MARGIN COMMENTS ON WKB BOUND STATES: NORMALISATION, NODE COUNT, LEVEL DENSITY

1. Beside "a particle in a well"

The premises are these. A particle of mass m moves on the x axis in a smooth potential V(x) that falls to a single minimum V₀ and rises on both sides of it. At the energy E, which lies above V₀ and below the limits of V on either side, there are two turning points a < b with V(a) = V(b) = E. Both are soft: V′(a) < 0 and V′(b) > 0. Between them

p(x) = √(2m(E − V(x))), v(x) = p(x)/m.

All integrals of p run once from left to right:

J(E) = ∫ₐᵇ p dx, T(E) = 2 ∫ₐᵇ dx/v, ω(E) = 2π/T(E).

T is the period of the full classical round trip. The sign ≈ means equality to leading order as ħ → 0 at fixed E, with ħ running through values for which E is a level. The results to be justified are

ψₙ(x) ≈ √(2ω/(πv)) cos(θ(x) − π/4), θ(x) = (1/ħ) ∫ₐˣ p dx′,
ψₙ has n nodes,
dE/dn = ħω(E) = 2πħ/T(E),
number of levels not above E = integer part of J(E)/(πħ) + 1/2.

2. Beside "the amplitude goes as 1/√p"

Put u = p^(−1/2) and differentiate u e^{iθ} twice, with θ′ = p/ħ:

(u e^{iθ})″ = [u″ + (i/ħ)(2u′p + up′) − up²/ħ²] e^{iθ}.

The middle bracket vanishes, because 2u′p = −p^(−1/2) p′ and up′ = p^(−1/2) p′. What remains is the Schrödinger equation ψ″ = −(p²/ħ²)ψ plus the term u″/u · ψ, which carries no factor 1/ħ². To leading order the real solutions in the allowed region are therefore p^(−1/2) cos(θ + constant).

At a distance δ from a turning point p goes as δ^(1/2) and u″/u as δ^(−2). The phase error accumulated outside that distance, of order ħ ∫ |u″/u| dx/p, thus goes as ħ δ^(−3/2).

3. Beside "the phase is −π/4"

Near a, write V ≈ E − F(x − a) with F = −V′(a) > 0. With

ℓ = (ħ²/(2mF))^(1/3), ζ = (x − a)/ℓ,

the Schrödinger equation becomes d²ψ/dζ² = −ζψ. Its solution that decays into the forbidden side ζ < 0 is Ai(−ζ). On the allowed side p = ħ√ζ/ℓ, hence θ = (2/3)ζ^(3/2), and the known large-ζ form of the Airy function reads

Ai(−ζ) ≈ π^(−1/2) ζ^(−1/4) cos(θ − π/4).

Since ζ^(−1/4) is proportional to p^(−1/2), this is the wave of comment 2 with its constant fixed at −π/4.

The scaled distance ζ from the turning point is varied on the allowed side, and Ai(−ζ) is plotted with its large-ζ cosine form. Close to the turning point the cosine form rises steeply while Ai(−ζ) stays finite, but the two already nearly agree at their first zeros, ζ = 2.34 for Ai(−ζ) and ζ = 2.32 for the cosine. Farther in, the curves can hardly be told apart.

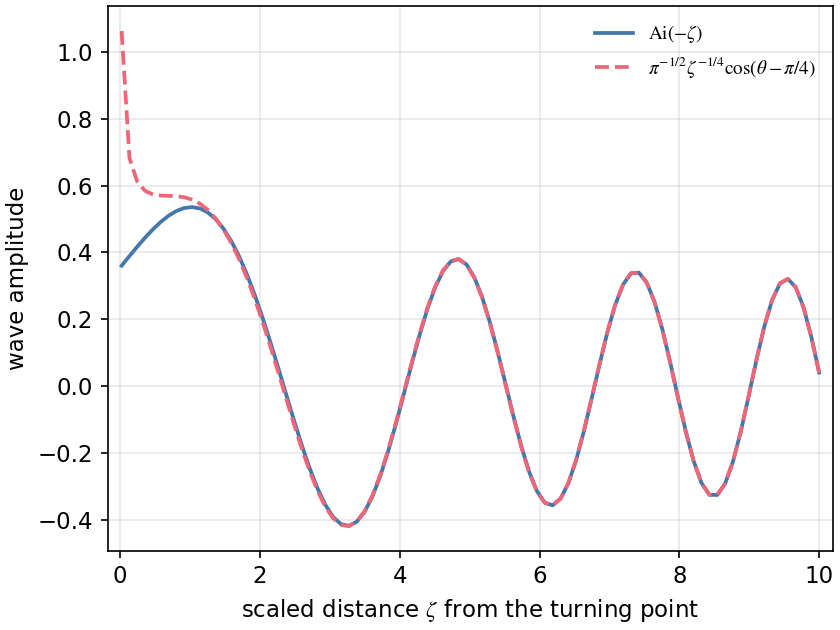

The two descriptions need a common region. The curvature of V, left out of the linear form, changes the phase by an amount of order δ^(5/2)/ħ at distance δ. Take δ proportional to ħ^(1/2). Then δ^(5/2)/ħ goes as ħ^(1/4), and the error ħδ^(−3/2) of comment 2 also goes as ħ^(1/4). Both vanish, while ζ = δ/ℓ grows as ħ^(−1/6), so the large-ζ form applies.

4. Beside "matching gives the quantum condition"

The same argument from the right gives a wave proportional to p^(−1/2) cos(θ̄ − π/4), with

θ̄ = (1/ħ) ∫ₓᵇ p dx′ = J/ħ − θ.

Both expressions describe one function, so for every x between the turning points

cos(θ − π/4) = ± cos(J/ħ − θ − π/4) = ± cos(θ − J/ħ + π/4).

Two cosines of the same variable agree up to sign when their phases differ by a multiple of π. Hence J/ħ − π/2 = nπ, that is,

J(Eₙ) = (n + 1/2)πħ.

Because J > 0, n = 0, 1, 2, … . Inserting the condition gives cos(θ̄ − π/4) = (−1)ⁿ cos(θ − π/4): seen from the right, the wave starts with the sign (−1)ⁿ.

5. Beside "replace cos² by 1/2"

Let ψ = C v^(−1/2) cos(θ − π/4). The identity cos²(θ − π/4) = (1 + sin 2θ)/2 splits the weight into a smooth and an oscillating part. Two points need proof: that the oscillating part drops out, and that the ends, where the cosine form fails, do no harm.

Interior. Cut at the distance δ of comment 3 from each turning point. Since dx = ħ dθ/p,

∫ sin 2θ dx/v = ħ ∫ sin 2θ dθ/(vp), vp = 2(E − V).

On each side of the minimum 1/(vp) is monotone and positive. The second mean value theorem then bounds each part by ħ times the largest value of 1/(vp), which is of order ħ/δ and so of order ħ^(1/2). It vanishes.

Ends. There the wave is K Ai(−ζ). Comparing amplitudes, with v = ħ√ζ/(mℓ), gives K² = πC²mℓ/ħ. Because Ai″(t) = t Ai(t),

d/dt [t Ai² − Ai′²] = Ai² + 2t Ai Ai′ − 2t Ai Ai′ = Ai².

With the cut at ζ = Z, the end and its forbidden tail together have the weight

K²ℓ ∫ Ai(t)² dt (from −Z to ∞) = K²ℓ [Z Ai(−Z)² + Ai′(−Z)²].

For large Z the two terms become (√Z/π) cos² and (√Z/π) sin² of the same phase, so the weight is K²ℓ√Z/π = C²mℓ²√Z/ħ. The half rule carried right up to the turning point gives

(C²/2) ∫ dx/v = (C²/2)(mℓ²/ħ) ∫₀ᶻ dζ/√ζ = C²mℓ²√Z/ħ (upper limit Z),

the same value. The half rule thus already contains the weight of the tail, and no separate tail term may be added.

6. Beside "hence the prefactor"

The total weight is now

1 = (C²/2) ∫ₐᵇ dx/v = (C²/2)(T/2) = C²π/(2ω),

so C² = 2ω/π = 4/T. Here ω is the classical frequency at the energy Eₙ of the state. Averaged over the oscillations, |ψₙ|² = 2/(Tv): the probability of finding the particle in dx is the classical time dx/v spent there in one pass, divided by the duration T/2 of a pass.

7. Beside "ψₙ has n nodes"

The phase θ − π/4 runs from −π/4 at a to nπ + π/4 at b. The cosine vanishes at (k − 1/2)π with integer k. The value k = 0 lies below the range, k = 1, …, n lie inside it, and k = n + 1 lies above it. That gives n zeros.

The zeros close to the turning points belong to Ai and not to the cosine. The k-th zero of Ai(−ζ) has the phase θ = (k − 1/4)π plus a term that vanishes as k grows, and the k-th zero of the cosine has θ = (k − 1/4)π. Put the cut in the common region at a point where the cosine is ±1. Then equally many zeros of either function lie between the turning point and the cut, and the count stands.

The forbidden regions add none. For x > b, ψ″ = κ²ψ with κ² > 0, so

(ψψ′)′ = ψ′² + κ²ψ² > 0.

The product ψψ′ rises towards its limit 0 at infinity. It is therefore negative at every finite x > b, and ψ has no zero there. The left side follows by reflection.

8. Beside "n labels the levels"

Sturm's oscillation theorem for bound states on a line says that the state with n nodes is the (n + 1)-th from the bottom. By comment 7 the integer in the quantum condition is therefore the true ordinal number of the level. This matters for counting: n + 1 levels lie at or below Eₙ because ψₙ has n nodes, and it is not required that the lowest levels obey the leading-order condition.

9. Beside "differentiate J under the integral sign"

The limits a and b depend on E, and ∂p/∂E = m/p = 1/v diverges at both. The following route avoids the difficulty. At fixed x write

p(x, E) = ∫ dε/v(x, ε), ε from V(x) to E,

and insert this in J. The integrand is positive, so by Tonelli's theorem the order of integration may be exchanged:

J(E) = ∫ dε ∫ dx/v(x, ε) = (1/2) ∫ T(ε) dε, ε from V₀ to E.

For fixed ε the inner integral runs between the turning points of that energy. T is continuous above V₀ because the slopes at the turning points do not vanish. Hence

dJ/dE = T(E)/2.

10. Beside "dE/dn, although n is an integer"

Treat J(E) = (n + 1/2)πħ as the definition of a smooth function E(n). Differentiation gives (T/2) dE/dn = πħ, so

dE/dn = 2πħ/T(E) = ħω(E),

and the level density is dn/dE = T/(2πħ) = 1/(ħω).

For two neighbouring levels, subtracting their conditions gives

∫ T(ε) dε = 2πħ, ε from Eₙ to Eₙ₊₁.

By the mean value theorem Eₙ₊₁ − Eₙ = ħω(E*) for some E* between the two levels. The finite spacing is thus ħω taken inside the gap.

11. Beside "integer part of J/(πħ) + 1/2"

Since T > 0, J increases with E. A level n is not above E when (n + 1/2)πħ ≤ J(E), or n ≤ J/(πħ) − 1/2. Counting n = 0 as well gives

N(E) = integer part of [J(E)/(πħ) + 1/2].

If E coincides with a level, that level is included. The number strictly below E is then smaller by one.

The 1/2 does not add half a level on average. With s = J/(πħ), the integer part of s + 1/2 is s rounded to the nearest integer, and its mean over a unit interval of s equals the mean of s. The smooth count is J/(πħ), the enclosed phase-space area 2J divided by 2πħ.

12. Beside "put E at the dissociation limit"

At the limit itself b is infinite and the premise of two turning points is lost. The count needs a separate argument, which the Morse potential permits:

V(x) = D(1 − y)², y = e^(−αx), −∞ < x < ∞.

For 0 < E < D, substitute w = 1/y:

T/2 = (1/α)√(m/2) ∫ dw/√(−(D − E)w² + 2Dw − D) = (π/α)√(m/(2(D − E))).

The integral runs between the roots of the quadratic and equals π/√(D − E). Comment 9 then gives

J(E) = (π√(2m)/α)(√D − √(D − E)).

With λ = √(2mD)/(αħ) the quantum condition becomes n + 1/2 = λ(1 − √(1 − E/D)), or

Eₙ = D[1 − (1 − (n + 1/2)/λ)²], n + 1/2 < λ.

These levels also follow without the WKB approximation. Put z = 2λy and s = λ√(1 − E/D). The Schrödinger equation becomes

z²ψ_zz + zψ_z = (s² − λz + z²/4)ψ,

where subscripts denote derivatives. With ψ = z^s e^(−z/2) f(z),

z f″ + (2s + 1 − z) f′ + (λ − s − 1/2) f = 0.

Decay for x → ∞, where z → 0, selects the solution f that is regular at z = 0. For x → −∞, where z → ∞, this f grows as e^z times a power of z and spoils ψ, unless its series ends. It ends at the power n when s = λ − n − 1/2. A bound state needs s > 0; at s = 0 the function tends to a non-zero constant for x → ∞ and cannot be normalised. Inserting s gives the levels Eₙ above, with the strict inequality n + 1/2 < λ.

As E approaches D from below, J/(πħ) tends to λ. The number of bound levels is therefore the integer part of λ + 1/2, unless λ − 1/2 is an integer. In that case the would-be level at D is not bound, and the number is λ − 1/2.

13. Beside "number of vibrational levels of ground-state H₂"

Take a Morse model of the non-rotating molecule, with x the bond length minus its equilibrium value, extended over the whole line. The atomic mass is given as 1.008 amu, so the reduced mass that replaces m is 0.504 amu. The well depth D = 4.7 eV and the range parameter α = 2 Å⁻¹ are assumed. Then

λ = √(2mD)/(αħ) = 16.83,
λ + 1/2 = 17.33.

The integer part is 17: the model has 17 vibrational levels, n = 0 to n = 16.

The spacing shows how they crowd together. At the bottom of the well ħω = 2D/λ = 0.558 eV. The gap between n = 0 and n = 1 is 0.525 eV, and the gap between the two highest levels is 0.0276 eV. The highest level lies 1.84 meV below the dissociation limit. These values, including the count, belong to the model with its assumed D and α.